A climbing image feels the true force with its component along the band tangent reversed. Near a saddle, a badly tilted tangent makes it swing. The swings below belong to a linearized two-dimensional model of a Cu⁺ ion passing through a triangle of oxygens, with overdamped motion and tilts imposed on purpose. Their timing and size reveal the geometric mean of the saddle's two curvature magnitudes, even if the tilt is unknown.

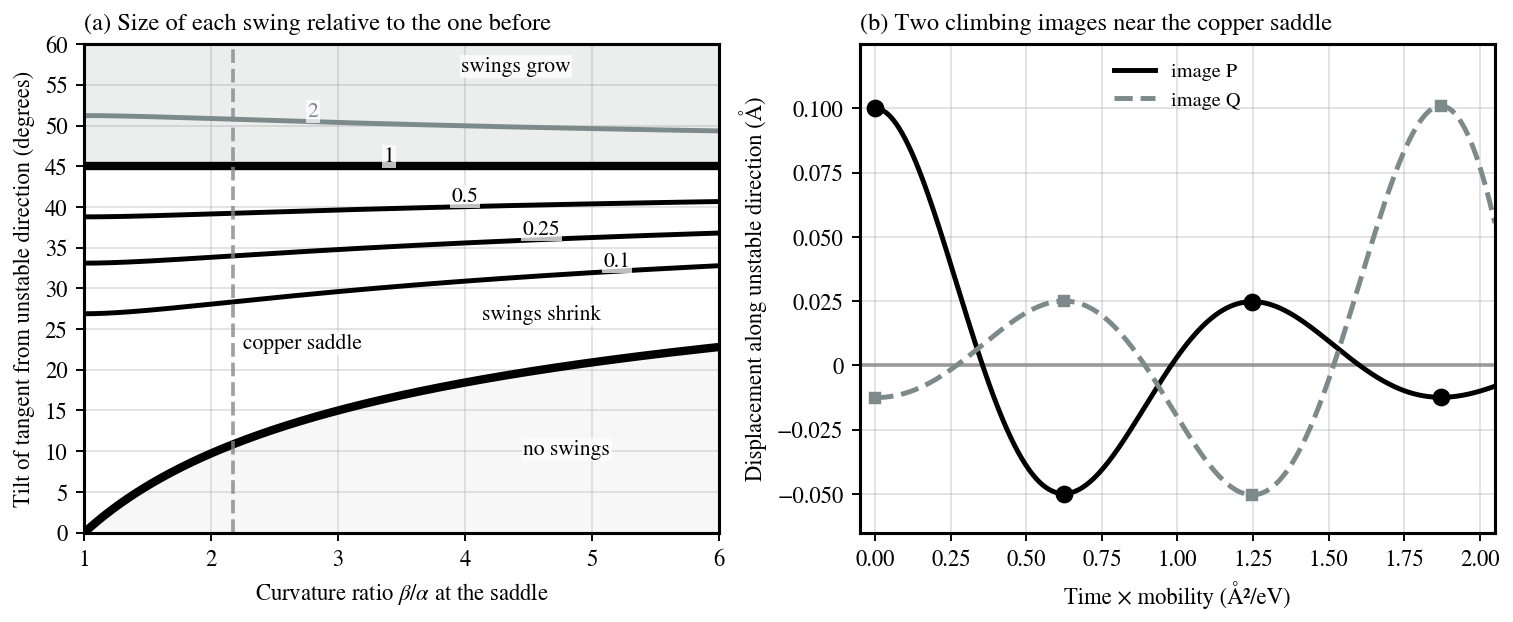

Let $-\alpha$ be the unstable curvature, $\beta$ the stable one, $\theta$ the tilt and $s$ time × mobility. With $H=\mathrm{diag}(-\alpha,\beta)$, unit tangent $\tau$ and $P=I-2\tau\tau^{T}$, the displacement obeys $d\mathbf{x}/ds=-PH\mathbf{x}$. Here

$$\operatorname{tr}PH=(\alpha+\beta)\cos2\theta\equiv2\gamma,\qquad \det PH=\alpha\beta,$$

the latter because $\det P=-1$. By Cayley–Hamilton, each component satisfies

$$x''+2\gamma x'+\alpha\beta\,x=0.$$

When it oscillates, $\omega^2=\alpha\beta-\gamma^2$. Successive turning points are $\Delta=\pi/\omega$ apart, and their sizes have the ratio $q=e^{-\gamma\Delta}$. Eliminating $\gamma$ and $\omega$ gives

$$\sqrt{\alpha\beta}=\frac{\sqrt{\pi^2+\ln^2 q}}{\Delta}.$$

The tilt has dropped out.

**Test.** In panel (b), the last black circle lies three swings after the first, near $s=1.87$ Å²/eV, so $\Delta\approx0.62$ Å²/eV. Each swing of P is half the one before. Hence $\sqrt{\alpha\beta}\approx5.2$ eV/Å². Diagonalizing the full model's Hessian at the saddle gives an unstable curvature of $-3.496$ eV/Å² and a lowest stable one of $7.588$ eV/Å², the source of the rounded values used in these curves. Their magnitudes have the geometric mean $5.15$ eV/Å², in agreement with the swings.

Image Q supplies a second check. Its swings double, but $\ln^2q$ is unchanged, so the same saddle requires the same $\Delta$: compare the times of the squares and circles. Only $\gamma$ changes sign, and with it $\cos2\theta$. The two tilts must therefore add up to 90°. Read them in panel (a), where the dashed line meets the contours 0.5 and 2.